I work in atomic units with N orthonormal spin orbitals ψᵢ, each occupied once, and the energy

E[ψ; λ] = Σᵢ ⟨ψᵢ|T + v(λ)|ψᵢ⟩ + G[n],  n = Σᵢ |ψᵢ|²,  T = −½∇².  (1)

Densities include the spin sum. The external potential v(λ) = v₀ + λv₁ + λ²v₂ + … is real and local. Numerical subscripts mark Taylor coefficients, so E₂ = ½ d²E/dλ² at λ = 0. The Hartree and exchange-correlation energy G is twice differentiable and has no explicit dependence on λ. Its first functional derivative g[n] enters H = T + v + g[n]. Its second, taken at n₀, is the real symmetric kernel K. I write Kρ for the potential ∫K(r, r′)ρ(r′)d³r′ and ρKρ for its integral against ρ.

The unperturbed orbitals obey H₀ψ₀ᵢ = εᵢψ₀ᵢ, and P projects on the complement of their span. I call a set of trial functions φᵢ in the domain of H₀ admissible if ⟨ψ₀ᵢ|φⱼ⟩ = 0 for all occupied i and j. For such sets I define

ρ[φ] = 2 Re Σᵢ ψ₀ᵢ*φᵢ,
Q[φ] = Σᵢ ⟨φᵢ|H₀ − εᵢ|φᵢ⟩ + ½ ρ[φ]Kρ[φ],
C = Σᵢ ⟨ψ₀ᵢ|v₂|ψ₀ᵢ⟩,
Rᵢ[φ] = (H₀ − εᵢ)φᵢ + P(v₁ + Kρ[φ])ψ₀ᵢ,

and two estimates of E₂, Gonze's functional F and the linear form L:

F[φ] = Q[φ] + 2 Re Σᵢ ⟨φᵢ|v₁|ψ₀ᵢ⟩ + C,  (2)
L[φ] = ½ ∫v₁ρ[φ] + C.  (3)

The middle term of F equals ∫v₁ρ[φ]. I will show that the admissible first-order orbitals solve the Sternheimer equation R[ψ₁] = 0, that is,

(H₀ − εᵢ)ψ₁ᵢ = −P(v₁ + Kn₁)ψ₀ᵢ,  n₁ = ρ[ψ₁],  (4)

and that for any admissible error δ

F[ψ₁ + δ] = E₂ + Q[δ],  (5)
L[ψ₁ + δ] = E₂ + ½ ∫v₁ρ[δ].  (6)

Both forms then give E₂ at the solution. The error of F is quadratic in δ and that of L is linear, and F is minimal at ψ₁ when Q ≥ 0.

Route 1: expanding the minimum principle

I take any smooth orthonormal family ψᵢ = ψ₀ᵢ + λφᵢ + λ²wᵢ + …. Orthonormality at first order makes Uᵢⱼ = ⟨ψ₀ᵢ|φⱼ⟩ anti-Hermitian. Mixing the orbitals with the unitary matrix exp(−λU) leaves (1) unchanged and removes these overlaps, so I lose nothing by taking φ admissible.

Conversely, each admissible φ belongs to such a family. The functions ψ₀ᵢ + λφᵢ have the overlap matrix 1 + λ²S, with Sᵢⱼ = ⟨φᵢ|φⱼ⟩, and multiplying by (1 + λ²S)^(−1/2) orthonormalises them without changing the first order.

Normalisation at second order requires

2 Re⟨wᵢ|ψ₀ᵢ⟩ = −⟨φᵢ|φᵢ⟩.  (7)

The density is n = n₀ + λρ + λ²σ + …, with ρ = ρ[φ] and σ = Σᵢ (|φᵢ|² + 2 Re ψ₀ᵢ*wᵢ). Hence

G[n] = G[n₀] + ∫g[n₀](λρ + λ²σ) + ½λ² ρKρ + o(λ²).

The terms in g[n₀] combine with T + v₀ to form H₀. The coefficient of λ in (1) is

Σᵢ [2 Re⟨φᵢ|H₀|ψ₀ᵢ⟩ + ⟨ψ₀ᵢ|v₁|ψ₀ᵢ⟩] = ∫v₁n₀ = E₁,

because ⟨φᵢ|H₀|ψ₀ᵢ⟩ = εᵢ⟨φᵢ|ψ₀ᵢ⟩ = 0. It is the same for all families. The coefficient of λ² is

Σᵢ [⟨φᵢ|H₀|φᵢ⟩ + 2 Re⟨wᵢ|H₀|ψ₀ᵢ⟩ + 2 Re⟨φᵢ|v₁|ψ₀ᵢ⟩] + C + ½ ρKρ.

By the eigenvalue equation and (7), the term containing wᵢ equals −εᵢ⟨φᵢ|φᵢ⟩. The second-order orbitals drop out, and I am left with

E[ψ; λ] = E₀ + λE₁ + λ²F[φ] + o(λ²).  (8)

Now I let the ground state be one of these families, with φ = ψ₁. Then (8) gives F[ψ₁] = E₂. No other family has a lower energy at the same λ. Subtracting the two expansions, dividing by λ² and letting λ → 0, I obtain F[φ] ≥ E₂.

To locate this minimum I expand the quadratic functional (2) along a line, with t real:

F[ψ₁ + tδ] = E₂ + 2t Re Σᵢ ⟨δᵢ|Rᵢ[ψ₁]⟩ + t²Q[δ].

The kernel enters R through the cross term n₁Kρ[δ] = 2 Re Σᵢ ⟨δᵢ|Kn₁|ψ₀ᵢ⟩. Since F ≥ E₂ for both signs of t, the linear term vanishes and Q[δ] ≥ 0. Each Rᵢ lies in the range of P, where the admissible functions are dense, so R[ψ₁] = 0. This is (4), and t = 1 gives (5).

Finally, F[tψ₁] = t²Q[ψ₁] + t∫v₁n₁ + C is stationary at t = 1. Therefore Q[ψ₁] = −½∫v₁n₁ and E₂ = L[ψ₁]. As ρ is linear in its argument, (6) follows.

Route 2: linear response corrected by its residual

Here I use no minimum principle. I start from the projector γ(λ) = Σᵢ |ψᵢ⟩⟨ψᵢ| of a self-consistent solution, which satisfies

γ² = γ,  [H, γ] = 0.

With a prime for d/dλ, the first condition gives γ′ = γγ′ + γ′γ. Thus γ′ has vanishing occupied-occupied and empty-empty blocks. At λ = 0 this means

γ₁ = Σᵢ (|ψ₁ᵢ⟩⟨ψ₀ᵢ| + |ψ₀ᵢ⟩⟨ψ₁ᵢ|),  ψ₁ᵢ = Pγ₁ψ₀ᵢ.

These ψ₁ᵢ are admissible, and the diagonal of γ₁ in position space is n₁ = ρ[ψ₁]. The second condition reads, at first order,

[H₀, γ₁] + [v₁ + Kn₁, γ₀] = 0.

I apply this to ψ₀ᵢ and project with P. The first commutator gives (H₀ − εᵢ)ψ₁ᵢ and the second gives P(v₁ + Kn₁)ψ₀ᵢ, which proves (4).

Differentiating (1), I find dE/dλ = Tr(Hγ′) + ∫nv′. The trace vanishes, because H is block diagonal and γ′ is block off-diagonal. What remains is the Hellmann–Feynman theorem,

dE/dλ = ∫(n₀ + λn₁ + …)(v₁ + 2λv₂ + …).

Its coefficient of λ is 2E₂ = ∫v₁n₁ + 2C. So E₂ = L[ψ₁], and linearity gives (6).

To cancel the linear error I introduce the real inner product (φ, χ) = Re Σᵢ ⟨φᵢ|χᵢ⟩, its norm ‖φ‖, and

(Aφ)ᵢ = (H₀ − εᵢ)φᵢ + P(Kρ[φ])ψ₀ᵢ,  bᵢ = Pv₁ψ₀ᵢ.

The operator A is linear over the real numbers. It is symmetric, since for admissible sets

(φ, Aχ) = Re Σᵢ ⟨φᵢ|H₀ − εᵢ|χᵢ⟩ + ½ ρ[φ]Kρ[χ].

In this notation Q[φ] = (φ, Aφ), L[φ] = (b, φ) + C, and (4) is Aψ₁ = −b. A trial set φ = ψ₁ + δ has the residual R = Aφ + b = Aδ. By symmetry,

L[φ] − E₂ = (b, δ) = −(Aψ₁, δ) = −(ψ₁, R).

Adding (ψ₁, R) to L would remove the error. I do not know ψ₁, so I add (φ, R) instead:

L[φ] + (φ, R) = E₂ + (δ, R) = E₂ + Q[δ].  (9)

The left side is (φ, Aφ) + 2(b, φ) + C, which is F[φ]. This proves (5).

The sign of Q needs a further premise. Suppose that the spectrum of H₀ in the range of P lies at least Δ > 0 above the highest occupied level, and that K is positive semidefinite. Then Q[δ] ≥ Δ‖δ‖², and ψ₁ is the unique minimiser. The Cauchy–Schwarz inequality gives Q[δ] = (δ, R) ≤ ‖R‖ √(Q[δ]/Δ), so

0 ≤ F[φ] − E₂ ≤ ‖R‖²/Δ.

Equation (9) also shows that F − L = (φ, R). If I make F stationary within a linear space of trial sets, R is orthogonal to that space and hence to φ. For such an optimised φ the two forms coincide and share the quadratic error.

What each route assumes

Route 1 assumes that (1) attains its minimum for small λ of both signs, on orbitals twice differentiable in λ, and that the energy can be expanded term by term. It needs no stated gap and no sign of K, since Q ≥ 0 follows from the minimum principle. It allows Q to have zero modes, so uniqueness requires strict positivity as an extra premise.

Route 2 assumes a differentiable branch of self-consistent projectors, which need not be a ground state. It uses the symmetry of K to move A across the inner product. This yields (4) to (6) and makes F stationary. Minimality requires Q ≥ 0 separately, for which the gap and kernel conditions above suffice. It can fail on an excited branch: with K = 0 and an empty eigenstate below εᵢ, choosing δᵢ along that state gives Q < 0.

Both routes assume fixed occupations and self-consistent unperturbed orbitals. If PH₀ψ₀ᵢ were nonzero, the first-order energy in route 1 would depend on φ, and route 2 would lose [H₀, γ₀] = 0.

A check on a screened model of Li⁺

I put two electrons of opposite spin in ψ₀ = √(ζ³/π) exp(−ζr). For G, I take Hartree plus exchange of a doubly occupied orbital, G = ¼∬n(r)n(r′)/|r − r′|, so K = 1/(2|r − r′|). Then

g[n₀] = u(r) = 1/r − (ζ + 1/r) exp(−2ζr),  G[n₀] = 5ζ/8.

Around a bare nucleus this orbital has the energy ζ² − 2Zζ + 5ζ/8, which is least at ζ = Z − 5/16. For Z = 3 I get ζ = 2.6875.

To make the orbital self-consistent I assume the model external potential v = −ζ/r − u(r), and the numbers below belong to this model. Now H = T − ζ/r, with gap Δ = 3ζ²/8. The Coulomb kernel is positive, so G lies above its tangent and filling the 1s level minimises (1). Both routes apply.

My perturbation is ζ → ζ + λ throughout v. The energy is −(ζ + λ)² − 5(ζ + λ)/8, so E₂ = −1 hartree. Differentiating the potential and the orbital gives

v₁ = −1/r − (1 + 2ζr) exp(−2ζr),
v₂ = 2ζr² exp(−2ζr),
ψ₁ = (3/(2ζ) − r)ψ₀.

For φ = f(r)ψ₀ in both spins, with f real, integration by parts and Gauss's law give

Q[φ] = ⟨ψ₀|(df/dr)²|ψ₀⟩ + ¼ ∫₀^∞ q(r)²/r² dr,  (10)

where q(r) is the integral of ρ = 4fψ₀² over the ball of radius r. For ψ₁ it is q = 8ζ²r³ exp(−2ζr). With κ = 1 + 3/(8ζ) = 1.140, the integrals are Q[ψ₁] = κ, ∫v₁n₁ = −2κ and C = κ − 1. The trial function φ = (1 + η)ψ₁ therefore gives

F = −1 + κη²,  L = −1 − κη.

Both reproduce E₂ at η = 0. Their errors in hartree are:

η = 0.1:  F − E₂ = 0.0114,  L − E₂ = −0.114
η = 0.01:  F − E₂ = 1.14 × 10⁻⁴,  L − E₂ = −0.0114
η = −0.01:  F − E₂ = 1.14 × 10⁻⁴,  L − E₂ = 0.0114

The error of L changes sign with η, so L bounds E₂ from neither side.

For a wrong shape I take h = (3 − ζ²r²)ψ₀, admissible because ⟨r²⟩ = 3/ζ². Equation (10) gives Q[h] = 97.63 hartree, and B = ∫v₁ρ[h] = −18.56 hartree. The functional F[ch] = c²Q[h] + cB + C is least at c = −B/(2Q[h]) = 0.0951, where F = L = -0.7428 hartree. This lies 0.2572 hartree above E₂, and evaluating (10) directly for δ = ch − ψ₁ gives Q[δ] = 0.2572 hartree, as (5) requires.

To compare the quadratic error (5) with the linear error (6), I plot F and L against η for the exact shape φ = (1 + η)ψ₁ and the wrong shape φ = (1 + η)ch, holding ζ = 2.6875 and c = 0.0951 fixed. For each shape the line L crosses the parabola F at its minimum, which lies at E₂ for the exact shape and 0.2572 hartree higher for the wrong one. F never falls below E₂, whereas L passes through it for both shapes.

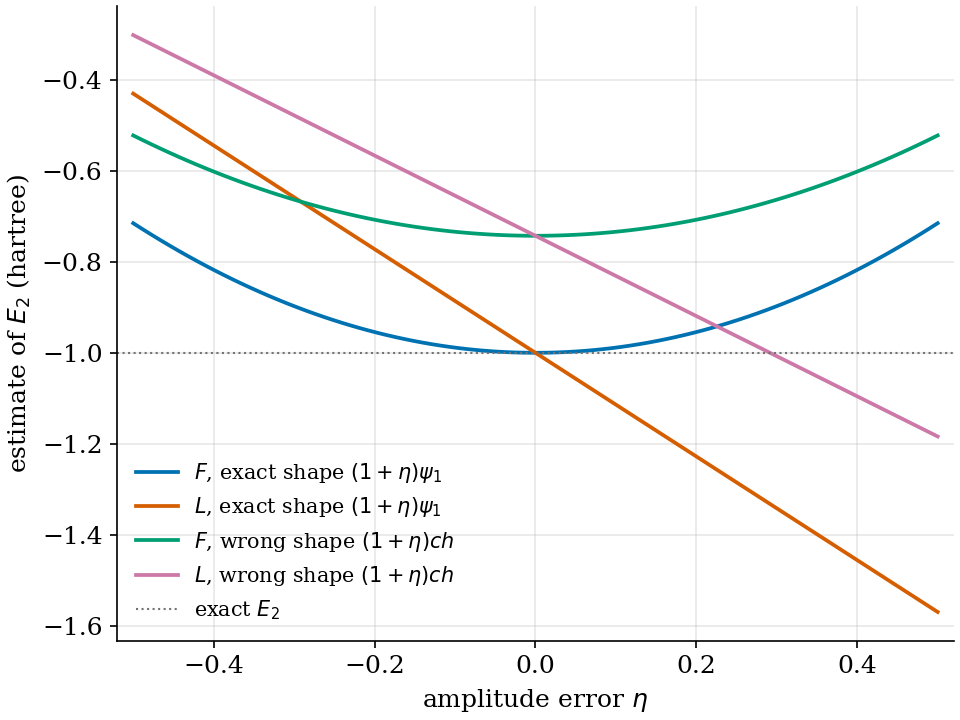

